# Choosing a scan to measure a lattice shift

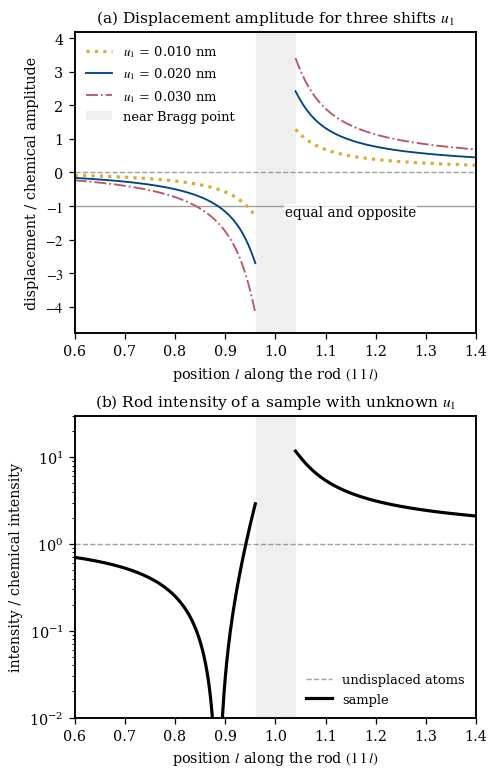

**The need.** An aluminium crystal contains copper platelets one atomic layer thick. The aluminium planes next to each platelet are drawn inwards by an unknown $u_1$, expected between 0.010 and 0.030 nm. Choose one short X-ray scan along the rod $(1\,1\,l)$ that gives $u_1$ to ±0.002 nm without an absolute intensity scale. The curves, including the "sample", come from a model in which the shifts decay over 3 nm away from the platelet and are uniform across its width.

## Choosing the window

Two amplitudes add: a chemical one, because copper scatters more strongly than aluminium, and one from the displaced planes. With $A$ for their ratio in panel (a), the relative intensity in panel (b) is $(1+A)^2$.

Above the Bragg point, every $A$ is positive. The intensity falls smoothly, and extracting $u_1$ from its height requires the missing scale. Below the Bragg point, each curve crosses the line $A=-1$, where the rod goes dark. An unknown scale factor cannot move a zero.

The dotted curve crosses near $l=0.94$ and the dash-dotted one near 0.84. **Scan from 0.82 to 0.96**, which leaves 0.02 beyond each extreme crossing.

A single detector position would be a poor substitute. Just below the shaded band, the black curve passes through 1, the value for undisplaced atoms. There $A=-2$: the total amplitude has only changed sign.

## Reading the sample

Find the centre of the dark gap in (b), then go to the same $l$ in (a). The curve that meets $A=-1$ there gives $u_1=0.020$ nm.

For the margin, the outer crossings are 0.10 apart in $l$ for a change of 0.020 nm in $u_1$. Locating the minimum to ±0.005 therefore gives

$$\delta u_1\approx 0.005\times\frac{0.020\ \text{nm}}{0.10}=0.001\ \text{nm},$$

half the allowed error. The crossings crowd together as $u_1$ grows, so the margin is thinner at the dash-dotted end.

Does the result lean on the assumed decay length? Let $r$ be the factor by which the shift shrinks from one plane to the next, and $\varphi=\pi(1-l)$. To first order in the shift,

$$|A|\propto\frac{u_1}{\sin^2\varphi+(r-\cos\varphi)^2}.$$

Insert your $l$: $\cos\varphi$ almost equals the model's $r=0.935$, so the second term nearly vanishes and $|A|$ is close to its maximum with respect to $r$. A decay length of 2 nm ($r=0.904$) would lower this first-order amplitude by only about 1%. For this sample, the dark point measures the size of the shift while barely responding to its reach.

In a real crystal, thermal scattering and finite resolution would partly fill the minimum, and sideways strain could move it. The ±0.001 nm covers only the reading of its position.